# Existence window of Dyakonov surface waves

## Premises and conventions

I take an isotropic medium of refractive index $n$ in $z>0$ and a uniaxial crystal in $z<0$, with ordinary index $n_o$ and extraordinary index $n_e>n_o$. Both are homogeneous, nonmagnetic and lossless. The optic axis lies in the surface. The wave runs along $x$ and varies as $e^{iqx-i\omega t}$ with $q>0$; the axis is $\mathbf c=(C,S,0)$ with $C=\cos\varphi$ and $S=\sin\varphi$. By mirror symmetry, and because $\mathbf c$ and $-\mathbf c$ are equivalent, $0\le\varphi\le\pi/2$ suffices.

I measure wave numbers in units of $n_o\omega/c_0$, with $c_0$ the vacuum speed of light, and permittivities in units of $n_o^2$. The magnetic field is scaled to $\mathbf h=\mu_0c_0\mathbf H/n_o$. For a partial wave $e^{i\mathbf k\cdot\mathbf r}$, Maxwell's equations become

$$\mathbf k\times\mathbf E=\mathbf h,\qquad \mathbf k\times\mathbf h=-\hat\varepsilon\,\mathbf E .$$

The isotropic medium has $\hat\varepsilon=\varepsilon$, the crystal $\hat\varepsilon=1+\eta\,\mathbf c\mathbf c^{T}$, where

$$\eta=\frac{n_e^2}{n_o^2}-1>0,\qquad \xi=\frac{n^2-n_o^2}{n_e^2-n_o^2},\qquad \varepsilon=\frac{n^2}{n_o^2}=1+\eta\xi .$$

By a surface wave I mean a solution that decays as $e^{-\kappa z}$ above the interface and is built from $e^{\kappa_o z}$ and $e^{\kappa_e z}$ below it, with all three constants real and positive.

## Partial waves

**Isotropic side.** Here $\mathbf k=(q,0,i\kappa)$ and $\kappa^2=q^2-\varepsilon$. The TE wave has $E_y=1$, $h_x=-i\kappa$; the TM wave has $h_y=1$, $E_x=i\kappa/\varepsilon$. Any superposition therefore obeys

$$h_x+i\kappa E_y=0,\qquad \varepsilon E_x-i\kappa h_y=0. \tag{1}$$

**Ordinary wave.** With $\mathbf k=(q,0,-i\kappa_o)$ and $\mathbf k^2=1$, so that $\kappa_o^2=q^2-1$, I take $\mathbf E=\mathbf k\times\mathbf c$. This is perpendicular to both $\mathbf c$ and $\mathbf k$, so it solves Maxwell's equations. Its tangential components are

$$(E_x,E_y,h_x,h_y)_o=(i\kappa_oS,\,-i\kappa_oC,\,\kappa_o^2C,\,-S).$$

**Extraordinary wave.** With $\mathbf k=(q,0,-i\kappa_e)$ I try $\mathbf E=\mathbf c-\mathbf k(\mathbf k\cdot\mathbf c)$, which gives $\mathbf h=\mathbf k\times\mathbf c$. The second Maxwell equation then demands $\mathbf k^2=1+\eta[1-(\mathbf k\cdot\mathbf c)^2]$. Since $\mathbf k\cdot\mathbf c=qC$,

$$\kappa_e^2=q^2(1+\eta C^2)-(1+\eta). \tag{2}$$

The tangential components are

$$(E_x,E_y,h_x,h_y)_e=(-\kappa_o^2C,\,S,\,i\kappa_eS,\,-i\kappa_eC).$$

Subtracting $\kappa_o^2$ from (2) gives a relation I need below:

$$\kappa_e^2-\kappa_o^2=\eta(q^2C^2-1)=\eta(\kappa_o^2C^2-S^2). \tag{3}$$

## Dispersion equation

Tangential $\mathbf E$ and $\mathbf h$ are continuous, so the crystal field must satisfy (1) at $z=0$. For amplitudes $A$ (ordinary) and $B$ (extraordinary),

$$\kappa_o(\kappa+\kappa_o)C\,A+iS(\kappa+\kappa_e)B=0,$$
$$iS(\varepsilon\kappa_o+\kappa)A-C(\varepsilon\kappa_o^2+\kappa\kappa_e)B=0.$$

A nonzero solution requires

$$S^2(\kappa+\kappa_e)(\varepsilon\kappa_o+\kappa)=C^2\kappa_o(\kappa+\kappa_o)(\varepsilon\kappa_o^2+\kappa\kappa_e). \tag{4}$$

At $\varphi=0$ or $\varphi=\pi/2$ one side vanishes while the other is positive, so no surface wave exists there.

To remove the angle, I define

$$F=\kappa_o(\kappa+\kappa_e)(\varepsilon\kappa_o+\kappa),\qquad G=(\kappa+\kappa_o)(\varepsilon\kappa_o^2+\kappa\kappa_e).$$

Multiplied by $\kappa_o$, (4) reads $S^2F=\kappa_o^2C^2G$. Expanding the products,

$$F-G=(\kappa_e-\kappa_o)(\varepsilon\kappa_o^2-\kappa^2)=(\kappa_e-\kappa_o)\,q^2(\varepsilon-1).$$

From (4), $(\kappa_o^2C^2-S^2)F=\kappa_o^2C^2(F-G)$. I insert (3) on the left, divide by $\kappa_e-\kappa_o$, and use $\eta q^2C^2=\eta+\kappa_e^2-\kappa_o^2$:

$$(\kappa_e+\kappa_o)(\kappa+\kappa_e)(\varepsilon\kappa_o+\kappa)=\kappa_o(\varepsilon-1)(\eta+\kappa_e^2-\kappa_o^2).$$

Because $\kappa_o^2-\kappa^2=\varepsilon-1$, the last bracket equals $(1+\eta-\varepsilon)+(\kappa_e-\kappa)(\kappa_e+\kappa)$. Moving its second part to the left leaves the factor

$$(\kappa_e+\kappa_o)(\varepsilon\kappa_o+\kappa)-\kappa_o(\varepsilon-1)(\kappa_e-\kappa)=(\kappa+\kappa_o)(\varepsilon\kappa_o+\kappa_e).$$

Hence

$$(\kappa+\kappa_e)(\kappa+\kappa_o)(\varepsilon\kappa_o+\kappa_e)=\kappa_o(\varepsilon-1)(1+\eta-\varepsilon). \tag{5}$$

**The division.** At $\kappa_e=\kappa_o$, (3) gives $S=\kappa_oC$, and the extraordinary field equals $i$ times the ordinary one. Equation (4) then holds merely because I have used the same field twice. By (3), the difference (extraordinary minus $i$ times ordinary) is proportional to $\kappa_e-\kappa_o$ as this point is approached. Divided by $\kappa_e-\kappa_o$, it tends to a second solution, which contains a term $z\,e^{\kappa_oz}$ and is therefore independent of the first. With this basis the determinant is the old one divided by $\kappa_e-\kappa_o$, so (5) is the correct condition there too.

The left side of (5) is positive. Its right side is positive only if $1<\varepsilon<1+\eta$, so

$$n_o<n<n_e,\qquad\text{that is}\qquad 0<\xi<1 .$$

## When does a root exist?

I fix $\varphi$, write $u=q^2$ and $s=\sin^2\varphi$, and divide (5) by $\kappa_o$:

$$L(u)\equiv(\kappa+\kappa_e)\left(1+\frac{\kappa}{\kappa_o}\right)(\varepsilon\kappa_o+\kappa_e)=\eta^2\xi(1-\xi). \tag{6}$$

All three decay constants grow with $u$. So does $\kappa/\kappa_o=\sqrt{(u-\varepsilon)/(u-1)}$, because $\varepsilon>1$. Thus $L$ increases strictly and without bound. The allowed range starts at

$$u_0=\max(\varepsilon,u_e),\qquad u_e=\frac{1+\eta}{1+\eta-\eta s},$$

where $\kappa$ or $\kappa_e$ vanishes. There is exactly one surface wave if $L(u_0)<\eta^2\xi(1-\xi)$, and none otherwise.

Since $u_e$ grows with $s$, the two starting points exchange roles where $u_e=\varepsilon$, at

$$s_0=\frac{\xi(1+\eta)}{1+\eta\xi}.$$

**Lower limit, $s\le s_0$.** Here $u_0=\varepsilon$, so $\kappa=0$, $\kappa_o^2=\eta\xi$ and $\kappa_e^2=\eta(1+\eta\xi)(s_0-s)$. Then $L(u_0)=\kappa_e(\varepsilon\kappa_o+\kappa_e)$ falls with $s$ and reaches zero at $s_0$. A wave exists above the value $s_1$ at which equality holds. With $r=\kappa_e/\kappa_o$, equality means

$$r(r+1+\eta\xi)=\eta(1-\xi), \tag{7}$$

while the expression for $\kappa_e^2$ gives $r^2=1+\eta-s_1(1+\eta\xi)/\xi$. Eliminating $r^2$ leaves $s_1=\xi(1+r)$. The positive root of (7), with $(1+\eta\xi)^2+4\eta(1-\xi)=(1-\eta\xi)^2+4\eta$, yields

$$\boxed{\sin^2\varphi_1=\frac{\xi}{2}\left[1-\eta\xi+\sqrt{(1-\eta\xi)^2+4\eta}\,\right]}$$

**Upper limit, $s\ge s_0$.** Here $u_0=u_e$, so $\kappa_e=0$ and $L(u_0)=\varepsilon\kappa(\kappa+\kappa_o)$. This rises from zero as $s$ grows from $s_0$, so a wave exists below the value $s_2$ at which equality holds. Using $\eta\xi=(\kappa_o-\kappa)(\kappa_o+\kappa)$, equality becomes

$$\varepsilon\kappa=\eta(1-\xi)(\kappa_o-\kappa)\quad\Rightarrow\quad(1+\eta)\kappa=\eta(1-\xi)\kappa_o .$$

I insert this into $\kappa_o^2-\kappa^2=\eta\xi$, together with $\kappa_o^2=u_e-1=\eta s_2/(1+\eta-\eta s_2)$:

$$\frac{s_2}{1+\eta-\eta s_2}=\frac{\xi(1+\eta)^2}{(1+\eta)^2-\eta^2(1-\xi)^2}.$$

Solving for $s_2$,

$$\boxed{\sin^2\varphi_2=\frac{\xi(1+\eta)^3}{(1+\eta)^2(1+\eta\xi)-\eta^2(1-\xi)^2}}$$

The right side of the preceding equation is below 1, because $\eta^2(1-\xi)<(1+\eta)^2$; this gives $s_2<1$. Therefore $0<s_1<s_0<s_2<1$ for every $\xi$ between 0 and 1. One surface wave exists for each angle with $\varphi_1<\varphi<\varphi_2$, and none exists outside. At $\varphi_1$ the field ceases to decay in the isotropic medium; at $\varphi_2$ its extraordinary part ceases to decay in the crystal.

## Width for small birefringence

I hold $\xi$ fixed and let $\eta\to0$. Iterating (7) gives $r=\eta(1-\xi)-\eta^2(1-\xi)+O(\eta^3)$, so

$$\sin^2\varphi_1=\xi\left[1+\eta(1-\xi)-\eta^2(1-\xi)\right]+O(\eta^3),$$
$$\sin^2\varphi_2=\xi\left[1+\eta(1-\xi)+\eta^2(1-\xi)(1-2\xi)\right]+O(\eta^3).$$

The terms up to first order cancel in the difference, which is $2\eta^2\xi(1-\xi)^2+O(\eta^3)$. Dividing by $d(\sin^2\varphi)/d\varphi=2\sin\varphi\cos\varphi\to2\sqrt{\xi(1-\xi)}$,

$$\varphi_2-\varphi_1=\eta^2\,\xi^{1/2}(1-\xi)^{3/2}+O(\eta^3).$$

The window is of second order in $\eta$.

## Illustration: a model of TeO₂ against ZnS

I represent the TeO₂ side by a positive uniaxial crystal with assumed indices $n_o=$ 2.25 and $n_e=$ 2.4, and the ZnS side by an isotropic medium with assumed index $n=$ 2.35. The results belong to this model.

The indices satisfy $n_o<n<n_e$ and give $\eta=$ 0.138 and $\xi=$ 0.659. The boxed formulas yield

- $\sin^2\varphi_1=$ 0.68682, so $\varphi_1=$ 55.970°;
- $\sin^2\varphi_2=$ 0.68893, so $\varphi_2=$ 56.101°.

The window is 0.131° wide. The leading term alone gives 0.175°, which is larger.

The expansion for small birefringence is compared here with the width from the boxed formulas, as $n$ varies between the fixed crystal indices $n_o=$ 2.25 and $n_e=$ 2.4. The leading term reproduces the shape of the curve, with a maximum nearer to $n_o$ than to $n_e$ and a width that vanishes towards both ends, but it overestimates the width throughout.

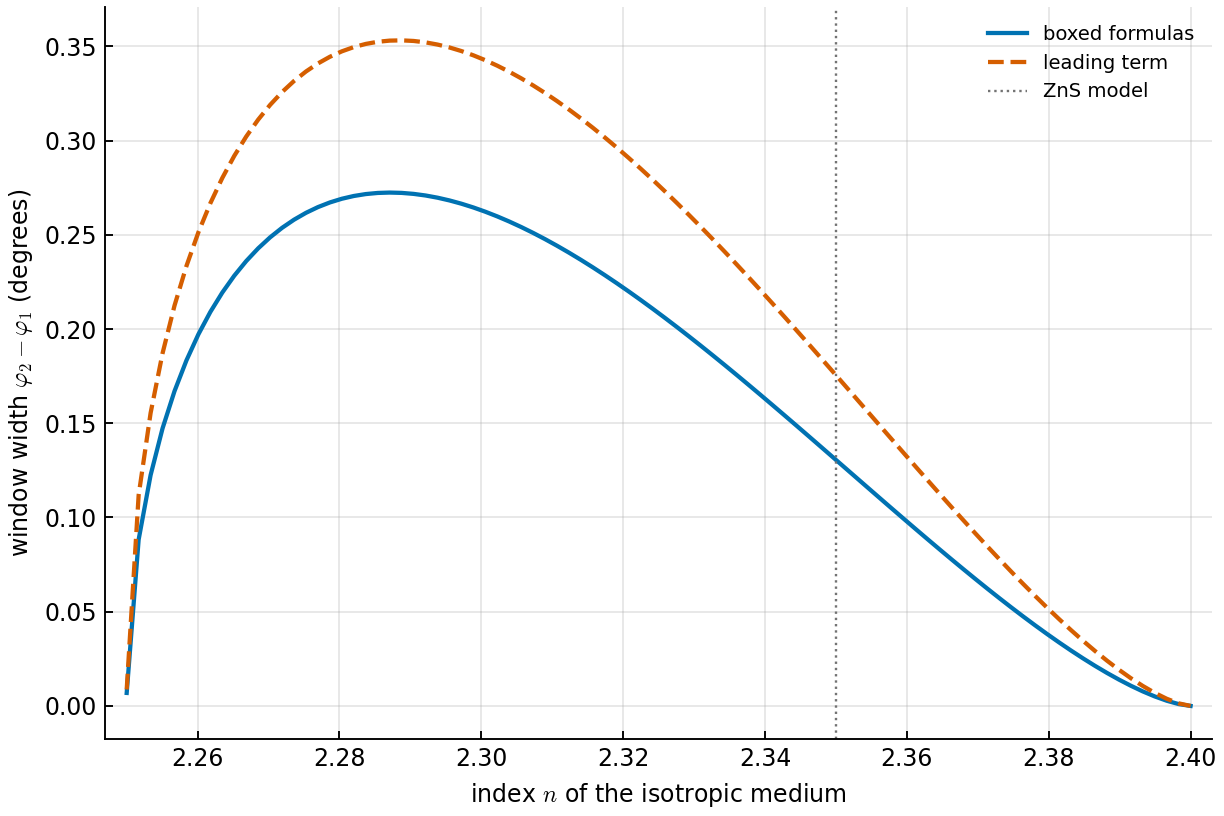

At the middle of the window, $\varphi=$ 56.036°, I solve (6) numerically. The effective index $n_o\sqrt u$ is 2.35004, above $n$. For a vacuum wavelength $\lambda=$ 600 nm, the $1/e$ amplitude depths $\lambda/(2\pi n_o\kappa_j)$, with $\kappa_j$ standing for each decay constant in turn, are 6760 nm in the isotropic medium, 6860 nm for the extraordinary part and 141 nm for the ordinary part. This wave is bound on both sides, as the window requires.